Apparent activation energy of hot-carrier ageing in a self-heated nanosheet stack

PROBLEM

A stack of N = 3 nanosheets is stressed at fixed gate bias and drain voltage Vd = 1.1 V, at ambient temperature Ta = 398 K. The lifetime τ is the stress time needed to reach a fixed parameter shift. A made-up reading at this ambient gives τ1 = 1000 s.

The device is a model. All parameters below are assumed, and the results are the model's.

• Ageing. At fixed bias τ = τ0 exp(Ea/kTj), where Tj is the channel temperature and Ea = 0.30 eV. Both τ0 and Ea are independent of temperature, so the exponential holds the whole temperature dependence, including that of the current. Boltzmann's constant is k = 8.617 × 10⁻⁵ eV/K.

• Current. Each sheet carries Is (T0/Tj)^m, with Is = 0.05 mA, reference temperature T0 = 300 K and m = 0.5. The drift of current during ageing is left out of the heat balance.

• Heat flow. All sheets share one steady temperature Tj = Ta + θ, where θ is the self-heating rise. The whole power P leaves through one path, without side losses, to a sink at Ta.

• Heat path. Its conductivity is κ(T) = κ0 (T0/T)^n with n = 1. Its thermal resistance at uniform temperature T0 is assumed to be R0 = 400 K/mW.

(a) Derive the slope Eapp of an Arrhenius plot of ln τ against 1/kTa, for any differentiable θ(Ta).
(b) Find Tj and dθ/dTa at the stress condition.
(c) Evaluate Eapp. Compare it with the two-point slope between ambients of 373 K and 423 K.
(d) Project the lifetime to Tu = 358 K for pulsed operation at the same bias. Take the pulses to cause no self-heating, and count lifetime as accumulated on-time. Find the error made by ignoring the self-heating during stress.
(e) For general n and m ≥ 0, decide whether Eapp lies below or above Ea.

SOLUTION

(a) Slope against ambient temperature

Define the local slope at fixed bias:

Eapp = d ln τ / d(1/kTa) = −kTa² d ln τ/dTa.

From ln τ = ln τ0 + Ea/kTj, the chain rule gives

d ln τ/dTa = −(Ea/kTj²) dTj/dTa, with dTj/dTa = 1 + dθ/dTa.

Hence

Eapp = Ea (Ta/Tj)² (1 + dθ/dTa).   (1)

Two factors enter. The first, (Ta/Tj)², is below 1 for θ > 0: one kelvin changes 1/T less at the hot channel than at the ambient. The second is the number of kelvins gained by the channel per kelvin of ambient.

(b) Channel temperature

Let x run along the heat path from stack to sink, with cross-section A(x). In steady state the same power crosses every section, so Fourier's law reads

P = −κ(T) A(x) dT/dx.

Divide by κ0A, integrate along the path, and identify R0 = ∫ dx/(κ0A):

R0P = ∫ (T0/T)^n dT, from T = Ta to T = Tj.   (2)

The power is

P = P0 (T0/Tj)^m,
P0 = N Is Vd = 3 × 0.05 mA × 1.1 V = 0.165 mW.

For n = 1 the integral in (2) is T0 ln(Tj/Ta). Put u = ln(Tj/Ta), so that u = R0P/T0. Inserting Tj = Ta exp(u) into P gives

u exp(mu) = a, where a = (R0P0/T0)(T0/Ta)^m.

The left side rises monotonically from 0 without bound for u ≥ 0, so there is one root. With the principal branch W of the Lambert function, defined by W(y) exp(W(y)) = y,

u = W(ma)/m, Tj = Ta exp(u).   (3)

Numbers:

R0P0 = 400 K/mW × 0.165 mW = 66 K
a = (66 K / 300 K) × (300 K / 398 K)^0.5 = 0.1910
u = 0.1750
Tj = 474.1 K, θ = 76.1 K, P = 0.131 mW

For the derivative, differentiate (2) at general n, using dP = −mP dTj/Tj:

(T0/Tj)^n dTj − (T0/Ta)^n dTa = −m R0P dTj/Tj.

Collect the terms in dTj:

dTj/dTa = (Tj/Ta)^n / D, with D = 1 + m (R0P/Tj)(Tj/T0)^n.   (4)

The numerator comes from the falling conductivity, and D from the falling current. For n = 1, D = 1 + mu, so

1 + dθ/dTa = (Tj/Ta)/(1 + mu) = 1.191 / 1.088 = 1.095.

Thus dθ/dTa = 0.095. It is positive: the loss of conductivity outweighs the loss of power.

(c) Apparent activation energy

Insert the results of (b) into (1):

Eapp = 0.30 eV × (398 K / 474.1 K)² × 1.095
= 0.30 eV × 0.7047 × 1.095
= 0.232 eV.

The plot against ambient understates Ea by 22.8 %. Treating θ as a constant would keep the first factor alone and give 0.211 eV, which overstates the distortion.

For n = 1, equations (1) and (4) combine to

Eapp = Ea exp(−u)/(1 + mu).   (5)

As Ta rises, a and u fall, so Eapp rises. The plot against ambient is therefore curved although Ea is constant.

Repeat (3) and (5) at the other two ambients, with τ scaled from τ1 by the ageing law:

Ta = 373 K: Tj = 446.7 K, τ = 1570 s, Eapp = 0.230 eV
Ta = 398 K: Tj = 474.1 K, τ = 1000 s, Eapp = 0.232 eV
Ta = 423 K: Tj = 501.5 K, τ = 670 s, Eapp = 0.233 eV

Label the lower ambient L and the higher H, and let Δ mean the value at H minus that at L. The two-point slope is

E2 = k ln(τL/τH) / (1/TaL − 1/TaH).

Since k ln(τL/τH) = Ea (1/TjL − 1/TjH) and ΔTj = ΔTa + Δθ,

E2 = Ea [TaL TaH/(TjL TjH)] (1 + Δθ/ΔTa).   (6)

This is the finite-difference form of (1). With Δθ = 4.77 K and ΔTa = 50 K, it gives E2 = 0.231 eV, within 1 % of the local slope at 398 K.

The same two lifetimes, plotted against channel temperature, return the true value:

k ln(τL/τH) / (1/TjL − 1/TjH) = 0.300 eV.

(d) Lifetime projection

Without self-heating the channel sits at Tu. The correct projection starts from the channel temperature during stress, with Ea/k = 3481 K:

τu = τ1 exp[(Ea/k)(1/Tu − 1/Tj)]
= 1000 s × exp(2.382) = 1.08 × 10⁴ s.

Ignoring self-heating means starting from Ta and using Eapp/k = 2687 K:

τnaive = τ1 exp[(Eapp/k)(1/Tu − 1/Ta)]
= 1000 s × exp(0.754) = 2130 s.

Add and subtract Ea/kTa in the exponent of the ratio:

τu/τnaive = exp[(Ea/k)(1/Ta − 1/Tj)] × exp[((Ea − Eapp)/k)(1/Tu − 1/Ta)]
= 4.07 × 1.25 = 5.09.

The first factor corrects the starting temperature, and the second corrects the slope. Both exceed 1, so the naive projection is too short. The starting temperature is the larger error here.

For continuous stress at ambient Tu the self-heating persists. Equation (3) then gives a channel temperature of 430.2 K, and the ageing law gives a lifetime of 2120 s, within 1 % of τnaive. So Eapp describes the stack together with its heat path and power, and it does not carry over to the unheated case.

The projection from the reading τ1 to Tu is drawn below as an Arrhenius plot against ambient temperature, with Ea = 0.30 eV, R0P0 = 66 K, n = 1 and m = 0.5 held fixed. The naive line leaves τ1 at Ta with slope Eapp = 0.232 eV and stays close to the self-heated curve. The line without self-heating reaches τ1 at Tj = 474.1 K and has the steeper slope Ea, so at Tu = 358 K it lies above the naive line by a factor of 5.09.

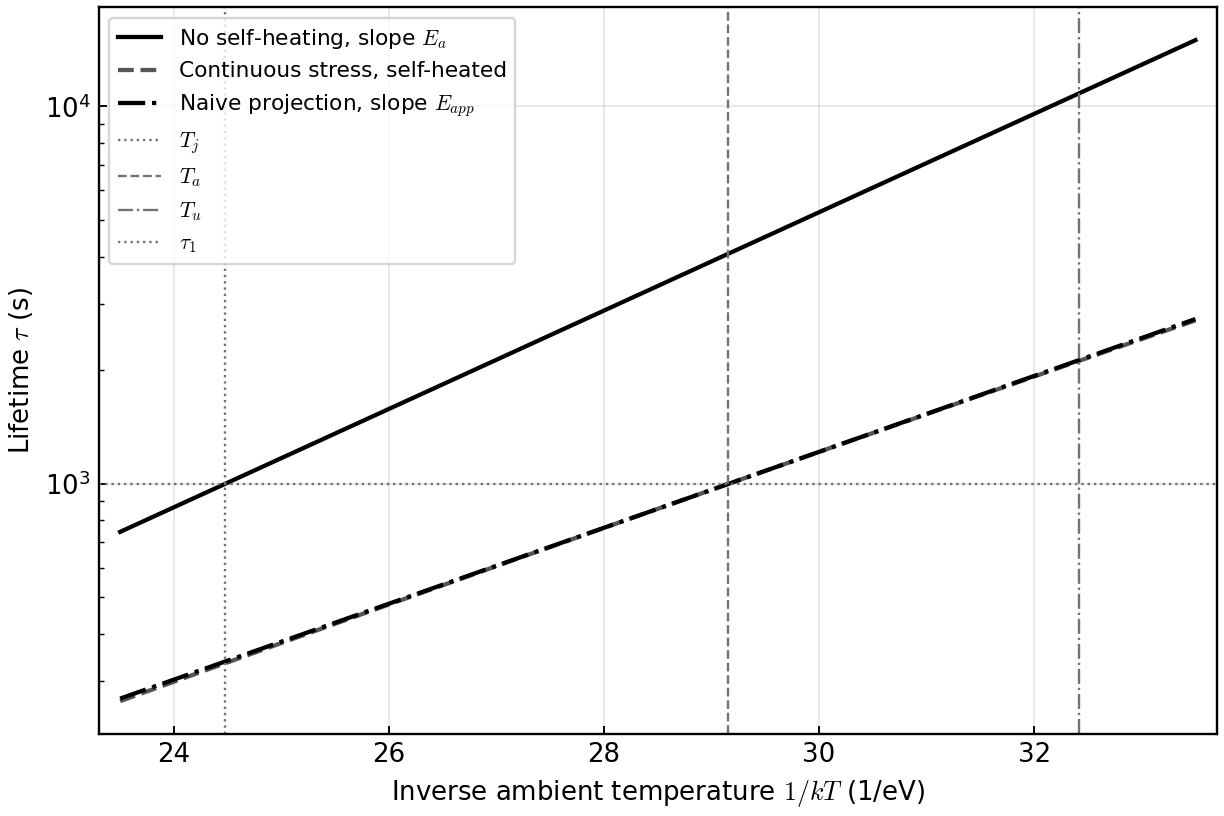

(e) Sign of the error

Insert (4) into (1):

Eapp/Ea = (Ta/Tj)^(2 − n) / D.   (7)

This holds wherever (2) has a steady solution. With P > 0 and m ≥ 0, Tj > Ta and D ≥ 1. Three cases follow.

• n < 2: Eapp < Ea for every m ≥ 0. The stack of this problem belongs here.

• n = 2: Eapp = Ea/D, which equals Ea at constant power (m = 0). Equation (2) then gives 1/Ta − 1/Tj = R0P/T0², a constant. The Arrhenius line keeps its slope, while every lifetime is shortened by the factor exp[−Ea R0P/(kT0²)]. A correct slope therefore does not prove that self-heating is absent.

• n > 2: at constant power D = 1 and Eapp > Ea, so the plot against ambient overstates the activation energy.